\textbf{Lecturer.} Here is the problem. A hydrogen atom in its 1s state absorbs one photon of energy $\hbar\omega=500\,\mathrm{eV}$, linearly polarised along $\hat{\boldsymbol\epsilon}=\hat z$ and travelling along $\hat{\mathbf k}=\hat x$. The photoelectron leaves at polar angle $\theta$ from $\hat z$ and azimuth $\phi$ from $\hat x$. Two identical small detectors sit at $\cos\theta=1/\sqrt3$, one at $\phi=0$ (forward, F), the other at $\phi=\pi$ (backward, B). Find $\beta$, $\delta$ and $\gamma$ in
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{\sigma}{4\pi}\left[1+\beta P_2(\cos\theta)+(\delta+\gamma\cos^2\theta)\sin\theta\cos\phi\right],
\label{eq:form}
\end{equation}
and the ratio of the two count rates. The data are the binding energy $E_{\mathrm b}=13.606\,\mathrm{eV}$ (the Rydberg energy, for a fixed nucleus) and $m_{\mathrm e}c^2=511.00\,\mathrm{keV}$. Treat the electron nonrelativistically, the light to first order in the field, and the angular distribution to first order in the photon wavenumber $k=\omega/c$.

\textbf{Student.} At that polar angle $P_2=0$. Why shouldn't both detectors just read $\sigma/4\pi$?

\textbf{Lecturer.} Because $P_2=0$ removes the $\beta$ term and leaves the last term of \eqref{eq:form}. We need its size. Up to a constant factor, the amplitude for an electron of wavevector $\mathbf q$ is
\begin{equation}
T=\langle\psi_{\mathbf q}|(1+i\mathbf k\cdot\mathbf r)\,\hat{\boldsymbol\epsilon}\cdot\nabla|1s\rangle .
\end{equation}
The 1 gives the electric dipole (E1) amplitude. The term in $\mathbf k\cdot\mathbf r$ contains electric quadrupole (E2) and magnetic dipole (M1) parts.

\textbf{Student.} Then where does M1 go?

\textbf{Lecturer.} Split the operator, with $\mathbf p=-i\hbar\nabla$ and $\mathbf L=\mathbf r\times\mathbf p$:
\begin{equation}
(\mathbf k\cdot\mathbf r)(\hat{\boldsymbol\epsilon}\cdot\mathbf p)=\tfrac12\left[(\mathbf k\cdot\mathbf r)(\hat{\boldsymbol\epsilon}\cdot\mathbf p)+(\hat{\boldsymbol\epsilon}\cdot\mathbf r)(\mathbf k\cdot\mathbf p)\right]+\tfrac12(\mathbf k\times\hat{\boldsymbol\epsilon})\cdot\mathbf L .
\end{equation}
The last term is the orbital M1 part, and $\mathbf L|1s\rangle=0$.

\textbf{Student.} And the spin?

\textbf{Lecturer.} Its coupling to the magnetic field of the light already carries one factor $k$. At this order its orbital factor is therefore the overlap $\langle\psi_{\mathbf q}|1s\rangle$, which vanishes because the two states are eigenfunctions of one Hamiltonian with different energies. That leaves E1 and E2.

Since the 1s function is proportional to $e^{-r/a_0}$, its gradient gives
\begin{equation}
\hat{\boldsymbol\epsilon}\cdot\nabla e^{-r/a_0}=-\frac{1}{a_0}(\hat{\boldsymbol\epsilon}\cdot\hat{\mathbf r})\,e^{-r/a_0}.
\end{equation}
The E1 integrand thus has the angular factor $\hat{\boldsymbol\epsilon}\cdot\hat{\mathbf r}$, which is pure $l=1$. The E2 integrand has $(\hat{\boldsymbol\epsilon}\cdot\hat{\mathbf r})(\hat{\mathbf k}\cdot\hat{\mathbf r})$, which is pure $l=2$ because $\hat{\boldsymbol\epsilon}\perp\hat{\mathbf k}$.

The final state, with incoming-wave boundary condition, is
\begin{equation}
\psi_{\mathbf q}=4\pi\sum_{lm}i^l e^{-i\Delta_l}R_l(r)\,Y_{lm}^*(\hat{\mathbf q})\,Y_{lm}(\hat{\mathbf r}),\qquad \Delta_l=\arg\Gamma(l+1-i\nu),\quad \nu=\frac{1}{qa_0}.
\end{equation}
Projection replaces $\hat{\mathbf r}$ by $\hat{\mathbf q}$ in each angular factor and supplies $(-i)^l e^{i\Delta_l}$. Hence
\begin{equation}
T\propto(\hat{\boldsymbol\epsilon}\cdot\hat{\mathbf q})\left[J_1+kJ_2\,e^{i(\Delta_2-\Delta_1)}\,\hat{\mathbf k}\cdot\hat{\mathbf q}\right],\qquad J_l=\int_0^\infty R_l\,e^{-r/a_0}\,r^{l+1}\,dr .
\end{equation}
With $\hat{\boldsymbol\epsilon}\cdot\hat{\mathbf q}=\cos\theta$ and $\hat{\mathbf k}\cdot\hat{\mathbf q}=\sin\theta\cos\phi$, squaring to first order in $k$ gives
\begin{equation}
|T|^2\propto\cos^2\theta\left[1+2k\frac{J_2}{J_1}\cos(\Delta_2-\Delta_1)\sin\theta\cos\phi\right].
\label{eq:square}
\end{equation}

\textbf{Student.} The proton still pulls on the outgoing electron. Won't those phases and radial integrals leave a complicated function of energy?

\textbf{Lecturer.} Let's work them out. The radial functions are
\begin{equation}
R_l=C_l(qr)^l e^{-iqr}\,{}_1F_1(l+1+i\nu;2l+2;2iqr),\qquad C_l=\frac{2^l e^{\pi\nu/2}|\Gamma(l+1+i\nu)|}{(2l+1)!}.
\end{equation}
The integral we need is
\begin{equation}
\int_0^\infty r^{b-1}e^{-sr}\,{}_1F_1(a;b;gr)\,dr=\Gamma(b)\,s^{-b}\left(1-\frac gs\right)^{-a}.
\end{equation}
It follows by integrating the series term by term for $|g|<\mathrm{Re}\,s$, and analytic continuation extends it to $\mathrm{Re}\,s>\max(0,\mathrm{Re}\,g)$. Put $s=1/a_0+iq$, $g=2iq$, $a=l+1+i\nu$ and $b=2l+2$:
\begin{equation}
J_l=\frac{C_l\,q^l\,(2l+1)!}{(q^2+a_0^{-2})^{l+1}}\,e^{-2\nu\arctan(qa_0)} .
\end{equation}
The exponential cancels in the ratio. Since $C_2/C_1=\sqrt{4+\nu^2}/10$,
\begin{equation}
\frac{J_2}{J_1}=\frac{2q\sqrt{4+\nu^2}}{q^2+a_0^{-2}},\qquad
\cos(\Delta_2-\Delta_1)=\cos\arg(2-i\nu)=\frac{2}{\sqrt{4+\nu^2}} .
\end{equation}
The square roots cancel in the product. Energy conservation reads $\hbar\omega=\hbar^2(q^2+a_0^{-2})/2m_{\mathrm e}$, so with $k=\omega/c$ and $v=\hbar q/m_{\mathrm e}$
\begin{equation}
2k\frac{J_2}{J_1}\cos(\Delta_2-\Delta_1)=\frac{8kq}{q^2+a_0^{-2}}=\frac{4v}{c}.
\end{equation}
So the pull of the proton enters the coefficient through the final speed $v$ alone.

\textbf{Student.} You've added a term to the distribution. Doesn't that add electrons?

\textbf{Lecturer.} Integrate over $\phi$: the factor $\cos\phi$ gives zero, so $\sigma$ has no first-order change. The average of $\cos^2\theta$ over the sphere is $1/3$, which fixes the prefactor in \eqref{eq:square}:
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{3\sigma}{4\pi}\cos^2\theta\left[1+\frac{4v}{c}\sin\theta\cos\phi\right].
\end{equation}
Because $3\cos^2\theta=1+2P_2(\cos\theta)$, comparison with \eqref{eq:form} yields
\begin{equation}
\beta=2,\qquad \delta=0,\qquad \gamma=\frac{12v}{c}.
\end{equation}

\textbf{Student.} Now the numbers. Do I put the photon energy into $v$?

\textbf{Lecturer.} No, the kinetic energy:
\begin{equation}
E_{\mathrm k}=\hbar\omega-E_{\mathrm b}=500\,\mathrm{eV}-13.606\,\mathrm{eV}=486.39\,\mathrm{eV}.
\end{equation}
Then
\begin{equation}
\frac vc=\sqrt{\frac{2E_{\mathrm k}}{m_{\mathrm e}c^2}}=\sqrt{\frac{2\times 0.48639\,\mathrm{keV}}{511.00\,\mathrm{keV}}}=0.04363,\qquad \gamma=0.524.
\end{equation}
The units cancel under the root, so $\gamma$ is a pure number.

\textbf{Student.} At the detectors $\cos^2\theta=1/3$ and $\sin\theta=\sqrt{2/3}$. In units of $\sigma/4\pi$ I get
\begin{equation}
1\pm\frac{\gamma}{3}\sqrt{\frac23}=1\pm 0.142,
\end{equation}
with the plus sign for F and the minus sign for B.

\textbf{Lecturer.} Yes, and the ratio of count rates follows:
\begin{equation}
\frac{N_{\mathrm F}}{N_{\mathrm B}}=\frac{1.14}{0.858}=1.33.
\end{equation}

\textbf{Student.} So can I still get $\sigma$ from this polar angle?

\textbf{Lecturer.} From the mean of the two detectors, yes. The first-order terms have opposite signs and cancel, leaving $\sigma/4\pi$. One detector at $\phi=\pi/2$ gives the same value, since $\cos\phi=0$ there.

How does the difference between forward and backward change with the polar angle? The plot shows $d\sigma/d\Omega$ in units of $\sigma/4\pi$ against $\theta$ for $\phi=0$, $\pi/2$ and $\pi$, with the photon energy held at $500\,\mathrm{eV}$. The forward and backward curves lie equally far above and below the one for $\phi=\pi/2$; their gap closes along $\hat z$ and perpendicular to it, and is widest at a smaller angle than that of our detectors.

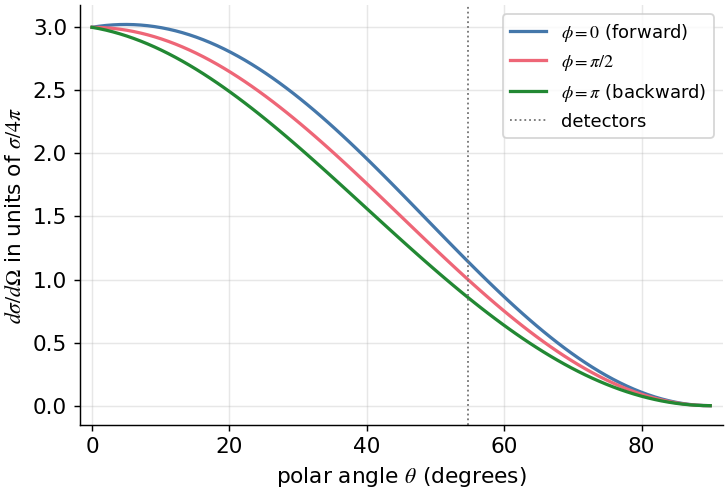

